# Choosing a mixing step for a batch of SCF runs

**The need.** A self-consistent-field (SCF) calculation repeats a cycle until the electron density reproduces itself. After each cycle, linear mixing moves the density by a fraction $\alpha$ of the residual, the difference between output and input density. You want one fixed $\alpha$ for a batch of similar systems. The residual must shrink by $10^6$ within 100 iterations, whatever the start.

Near the solution, the residual splits into independent modes. Each has a positive eigenvalue $\lambda$ and is multiplied by $1-\alpha\lambda$ per step. Here the smallest eigenvalue is 1. The largest, $b$, is estimated as 8, with an error of up to 20% either way, so it lies between 6.4 and 9.6.

**The options.** $\alpha=1/3$, $2/11$ or $2/21$.

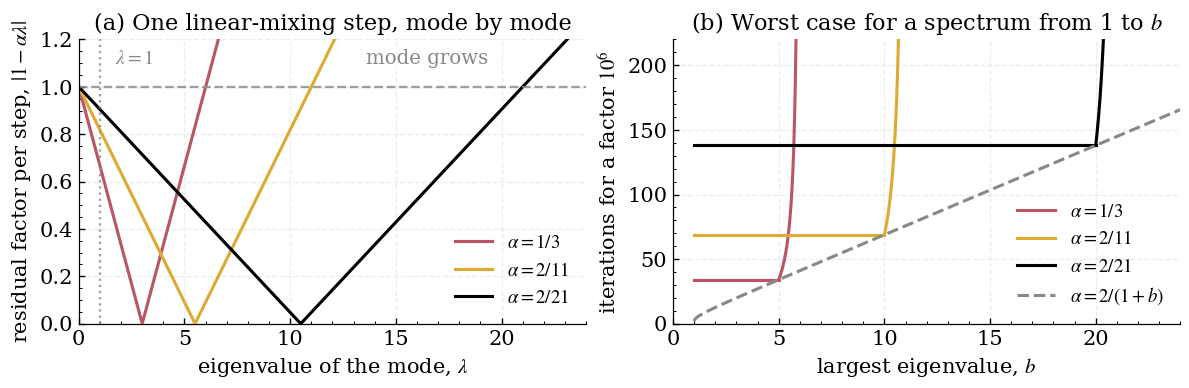

**Rule out what diverges.** In panel (a), follow the red line to where it climbs through the dashed level 1. That happens at a smaller $\lambda$ than even the low end of your range, so with $\alpha=1/3$ the stiffest mode grows in every system of the batch.

**Check the budget.** The other two steps converge over the whole range, and there their curves in panel (b) are flat. The slowest mode is then the one at $\lambda=1$, and raising $b$ doesn't change it. Where the yellow line crosses the dotted vertical in panel (a), the factor is about 0.82, which gives

$$N=\frac{\ln 10^6}{-\ln 0.82}\approx\frac{13.8}{0.198}\approx 70 .$$

Compare this with the yellow plateau in panel (b), then read the black one: it breaks the budget.

**Choice: $\alpha=2/11$.**

**The margin.** The yellow plateau ends at $b=10$, which is 25% above the estimate. Beyond it the count climbs steeply, passing 100 near $b=10.3$. Divergence sets in at $b=2/\alpha=11$.

**Why not tune the step to $b=8$ exactly?** The grey dashed curve shows the count for a step matched to each $b$, $\alpha=2/(1+b)$. At $b=8$ it lies roughly 15 iterations below the yellow plateau. But that step, $2/9$, diverges once the largest eigenvalue exceeds 9, and yours may reach 9.6. A matched step always has its stability limit at $2/\alpha=b+1$: one unit of headroom, however large $b$ is. You can see this in panel (b), where each solid curve leaves its plateau on the dashed line and shoots up within one unit. That unit is 20% of $b$ at the red corner, but only 5% at the black one. The stiffer the problem, the more accurately you must know $b$ to use the matched step.

**When the other options win.** Among the three, the lowest curve at your $b$ is the best choice:

- **$\alpha=1/3$** wins until its steep branch meets the yellow plateau, just below $b=5.5$.
- **$\alpha=2/11$** wins from there until its own steep branch meets the black plateau.
- **$\alpha=2/21$** wins beyond that, up to its limit at $b=21$, if you can afford the iterations.